\section*{Ordering rules beyond the quartic term}

\textbf{Problem.} The Weyl, Born--Jordan and symmetric quantisations of $x^2p^2$ differ by multiples of the identity, so they give a Kerr oscillator the same transition frequencies. This conclusion assumes a Hamiltonian of degree at most four. (a) Show where the assumption enters. (b) Derive the Kerr Hamiltonian of a transmon and the first term beyond it. (c) Find the ordering dependence caused by that term. (d) Evaluate it for an anharmonicity of 200 MHz. (e) Compare with quantisation in the circuit variables.

\textbf{Conventions.} Operators act on Schwartz functions on the real line, with $[\hat x,\hat p]=i\hbar$. Each rule $Q$ is linear and is defined on monomials by
\begin{equation}
Q(x^mp^n)=\sum_{k=0}^{n}w_k\,\hat p^{\,n-k}\hat x^m\hat p^{\,k}.
\end{equation}
The Weyl (W), Born--Jordan (BJ) and symmetric (S) weights are
\begin{equation}
w_k^{\mathrm W}=\frac1{2^n}\binom nk,\qquad
w_k^{\mathrm{BJ}}=\frac1{n+1},\qquad
w_k^{\mathrm S}=\frac{\delta_{k0}+\delta_{kn}}2 .
\end{equation}
Each set sums to one and gives $k$ the mean $n/2$.

\subsection*{(a) Where the assumption enters}

For $n\le1$ the three sets of weights coincide. For $m=0$ every term in the sum is $\hat p^{\,n}$. For $m=1$ the terms are $\hat p^{\,n}\hat x+i\hbar k\hat p^{\,n-1}$, whose average is fixed by the mean of $k$. A difference between the rules therefore requires $m\ge2$ and $n\ge2$.

For $n=2$ the weights are $(w_0,1-2w_0,w_0)$, with $w_0=1/4$, $1/3$, $1/2$ for W, BJ, S. Hence
\begin{equation}
Q(x^mp^2)=\hat p\,\hat x^m\hat p+w_0\,[\hat p,[\hat p,\hat x^m]].
\end{equation}
Using $[\hat p,f(\hat x)]=-i\hbar f'(\hat x)$ twice and subtracting the Weyl case gives
\begin{equation}\label{eq:xm}
Q(x^mp^2)-\mathrm W(x^mp^2)=-c\,\hbar^2m(m-1)\,\hat x^{m-2},
\end{equation}
where $c=w_0-1/4$ labels the rule:
\begin{equation}
c_{\mathrm W}=0,\qquad c_{\mathrm{BJ}}=\frac1{12},\qquad c_{\mathrm S}=\frac14 .
\end{equation}
Setting $m=2$,
\begin{equation}\label{eq:quartic}
\frac{\hat x^2\hat p^2+\hat p^2\hat x^2}2=\mathrm W(x^2p^2)-\frac{\hbar^2}2,\qquad
\mathrm{BJ}(x^2p^2)=\mathrm W(x^2p^2)-\frac{\hbar^2}6 .
\end{equation}
The assumption enters at this step. Degree at most four leaves $m=n=2$ as the single ambiguous case, and there $\hat x^{m-2}$ is the identity, which cancels from energy differences. For $m>2$ the right side of \eqref{eq:xm} is no longer a constant.

Part (c) also needs higher powers of $p$. From $[\hat x,\hat p^{\,k}]=i\hbar k\hat p^{\,k-1}$,
\begin{equation}
\hat p^{\,n-k}\hat x^2\hat p^{\,k}=\hat p^{\,n}\hat x^2+2i\hbar k\,\hat p^{\,n-1}\hat x-\hbar^2k(k-1)\,\hat p^{\,n-2}.
\end{equation}
The means of $k$ agree, so the rules differ through its variances, which are $n/4$, $n(n+2)/12$ and $n^2/4$. Each exceeds the Weyl value by $c\,n(n-1)$, so
\begin{equation}\label{eq:pn}
Q(x^2p^n)-\mathrm W(x^2p^n)=-c\,\hbar^2n(n-1)\,\hat p^{\,n-2}.
\end{equation}

\subsection*{(b) The Kerr term and its successor}

Model the transmon at zero offset charge by
\begin{equation}\label{eq:circuit}
H=4E_Cq^2+E_J(1-\cos\varphi),
\end{equation}
with charging energy $E_C$, Josephson energy $E_J$, phase $\varphi$ and conjugate momentum $\hbar q$. Define
\begin{equation}
\xi=\sqrt{2E_C/E_J},\qquad E_p=\sqrt{8E_JE_C}=4E_C/\xi .
\end{equation}
Consider classical motion within one well, at energy $0<E<2E_J$. Put $u=E/E_p$, so that $E/(2E_J)=\xi u$. The substitution $\sin(\varphi/2)=\sqrt{\xi u}\,\sin t$ gives the action in units of $\hbar$:
\begin{equation}
J=\frac1{2\pi}\oint q\,d\varphi
=\frac{4u}{\pi}\int_0^{\pi/2}\frac{\cos^2t\,dt}{\sqrt{1-\xi u\sin^2t}}
=u+\frac{\xi u^2}8+\frac{3\xi^2u^3}{64}+\cdots
\end{equation}
Inverting the series yields $u=J-\xi J^2/8-\xi^2J^3/64+\cdots$, that is,
\begin{equation}\label{eq:normal}
H=E_pJ-\frac{E_C}2J^2-gJ^3+O(E_C\xi^2J^4),\qquad g=\frac{E_C\xi}{16}.
\end{equation}
Let $\theta$ be the angle conjugate to $\hbar J$. The variables $x=\sqrt{2\hbar J}\sin\theta$ and $p=\sqrt{2\hbar J}\cos\theta$ are canonical, and $J=(x^2+p^2)/(2\hbar)$. The first two terms of \eqref{eq:normal} form the quartic Kerr Hamiltonian. Dropping the assumption to lowest order means keeping the sextic term $-gJ^3$.

\subsection*{(c) The first correction}

Apply the rules in the variables $x,p$. With $a=(\hat x+i\hat p)/\sqrt{2\hbar}$, all three give $Q(J)=\hat N=a^\dagger a+1/2$.

Squaring $\hat x^2+\hat p^2$ produces the symmetric ordering, so $\mathrm S(J^2)=\hat N^2$. Since $J^2$ contains $x^2p^2/(2\hbar^2)$, equation \eqref{eq:quartic} gives
\begin{equation}
Q(J^2)=\hat N^2+\frac14-c .
\end{equation}
The quantised Kerr Hamiltonian is therefore
\begin{equation}\label{eq:kerr}
\hat H_{\mathrm K}=(E_p-E_C)\,a^\dagger a-\frac{E_C}2a^{\dagger2}a^2+\frac{E_p}2-\frac{E_C}4+\frac{cE_C}2 ,
\end{equation}
and the choice of rule moves all levels by the same amount.

The mixed monomials in $J^3$ are $3(x^4p^2+x^2p^4)/(8\hbar^3)$. Equations \eqref{eq:xm} and \eqref{eq:pn} give
\begin{equation}\label{eq:diff}
Q(J^3)-\mathrm W(J^3)=-\frac{9c}{2\hbar}(\hat x^2+\hat p^2)=-9c\,\hat N .
\end{equation}
To find the operators themselves, write $A=\hat x^2$ and $B=\hat p^2$. The commutator $[A,B]=2i\hbar(\hat x\hat p+\hat p\hat x)$ leads to $[A,[A,B]]=-8\hbar^2A$ and $[B,[B,A]]=-8\hbar^2B$. Expanding the cube,
\begin{equation}
\mathrm S\big((x^2+p^2)^3\big)-(A+B)^3=\tfrac12[A,[A,B]]+\tfrac12[B,[B,A]]=-4\hbar^2(A+B).
\end{equation}
Thus $\mathrm S(J^3)=\hat N^3-\hat N$, and \eqref{eq:diff} gives $Q(J^3)=\hat N^3+(5/4-9c)\hat N$. The sextic Hamiltonian is diagonal in the number states $|\ell\rangle$. With $\nu=\ell+1/2$, its eigenvalues are
\begin{equation}
\varepsilon_\ell=E_p\nu-\frac{E_C}2\Big(\nu^2+\frac14-c\Big)-g\Big[\nu^3+\Big(\frac54-9c\Big)\nu\Big].
\end{equation}
The lowest transition frequency $f_{01}$ and the anharmonicity $\Delta$ follow:
\begin{equation}\label{eq:f01}
hf_{01}=\varepsilon_1-\varepsilon_0=E_p-E_C-\frac92g+9cg,
\end{equation}
\begin{equation}\label{eq:anh}
h\Delta=2\varepsilon_1-\varepsilon_0-\varepsilon_2=E_C+9g .
\end{equation}
The ordering term is linear in $\nu$, so it raises every adjacent-level frequency by the same amount and leaves $\Delta$ unchanged. Relative to the Weyl rule, and with $E_C$ eliminated by \eqref{eq:anh}, the shift is
\begin{equation}\label{eq:shift}
\boxed{\;\delta f=\frac{9cg}{h}=\frac{9c\,\xi}{16+9\xi}\,\Delta\;}
\end{equation}
This equals $3g/(4h)$ for Born--Jordan and $9g/(4h)$ for symmetric ordering.

\subsection*{(d) Size of the correction}

Take $\Delta=200$ MHz. In the Kerr model $E_C=h\Delta$. By \eqref{eq:kerr}, the Born--Jordan and symmetric levels, divided by $h$, lie 8.33 MHz and 25 MHz above the Weyl levels, with no change in any transition.

The sextic model needs one more parameter. Assume $E_J/E_C=50$, so that $\xi=0.20$; the following values belong to this model. Keeping $\Delta$ fixed in \eqref{eq:anh} gives $E_C/h=179.8$ MHz, $E_p/h=3595.5$ MHz and $g/h=2.25$ MHz. The largest of the three values of $\varepsilon_2$ is 0.47 times the barrier height $2E_J$, so the levels used lie within the well. Equations \eqref{eq:f01} and \eqref{eq:shift} give:

\begin{center}
\begin{tabular}{lccc}
\hline
Rule & $f_{01}$ (MHz) & $\delta f$ (MHz) & $\delta f/\Delta$ (\%)\\
\hline
Weyl & 3405.6 & 0 & 0\\
Born--Jordan & 3407.3 & 1.69 & 0.84\\
Symmetric & 3410.7 & 5.06 & 2.5\\
\hline
\end{tabular}
\end{center}

At fixed $\Delta$, the shifts vanish in proportion to $\xi$ as $E_J/E_C\to\infty$, which recovers the Kerr conclusion.

The ratio $E_J/E_C$ is varied in the figure, which shows the shift \eqref{eq:shift} at fixed $\Delta=200$ MHz and marks the value 50 assumed in the table. The symmetric shift is three times the Born--Jordan shift throughout. Both approach zero slowly, as $(E_J/E_C)^{-1/2}$ at large ratios, so quadrupling the ratio only roughly halves the ordering dependence.

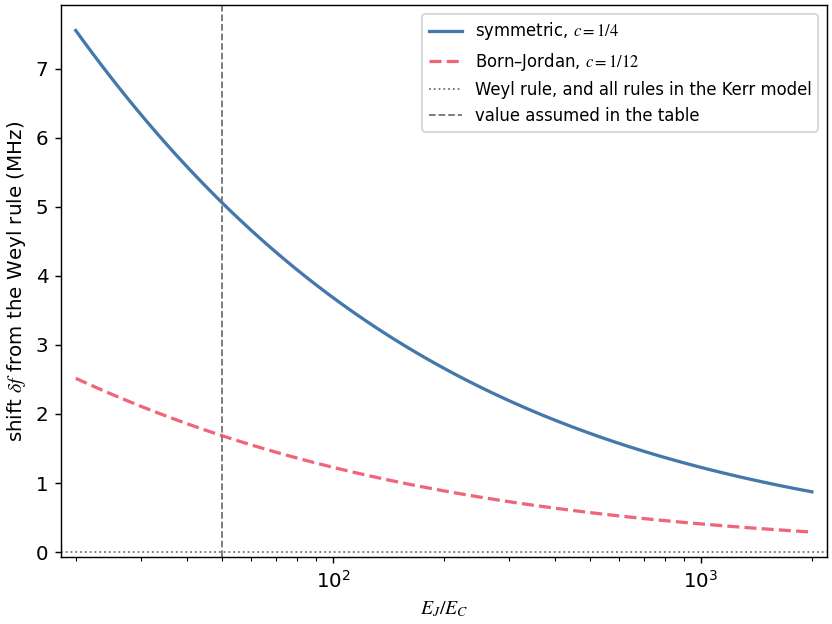

\subsection*{(e) Quantisation in the circuit variables}

Equation \eqref{eq:circuit} has no mixed monomial in $\varphi$ and $q$, so there the three rules give one operator. Treat $\varphi$ as a coordinate on the real line and expand about one well. Put $\hat\varphi=\sqrt\xi\,Y$ and $\hat q=i(b^\dagger-b)/(2\sqrt\xi)$, with $Y=b+b^\dagger$ and $[b,b^\dagger]=1$:
\begin{equation}
\hat H=E_p\Big(b^\dagger b+\frac12\Big)-\frac{E_C}{12}Y^4+\frac{E_C\xi}{360}Y^6+O(E_C\xi^2).
\end{equation}
In the number states $0$ and $1$ of $b$, the diagonal elements of $Y^4$ are $3$ and $15$, and those of $Y^6$ are $15$ and $105$. The operator $Y^4$ couples state $0$ to states $2$ and $4$ with elements $6\sqrt2$ and $2\sqrt6$. It couples state $1$ to states $3$ and $5$ with elements $10\sqrt6$ and $2\sqrt{30}$. The squared elements, divided by the level separations in units of $E_p$, sum to $42$ and $330$ respectively. Perturbation theory, to second order in $Y^4$ and first order in $Y^6$, gives through order $E_C\xi$
\begin{equation}
hf_{01}^{\mathrm{circ}}=E_p-E_C+\frac{E_C\xi}4-\frac{E_C^2}{144E_p}(330-42)=E_p-E_C-4g .
\end{equation}
Subtracting this from \eqref{eq:f01},
\begin{equation}
h\big(f_{01}-f_{01}^{\mathrm{circ}}\big)=\Big(9c-\frac12\Big)g ,
\end{equation}
which is $-g/2$ for Weyl, $g/4$ for Born--Jordan and $7g/4$ for symmetric ordering. The terms omitted from \eqref{eq:normal} carry at least the factor $E_C\xi^2$ and cannot cancel these differences. All three rules thus reproduce the circuit's transition frequency through the Kerr order $E_C$. At order $E_C\xi$, none of them commutes with the nonlinear canonical transformation from $(\varphi,\hbar q)$ to $(x,p)$.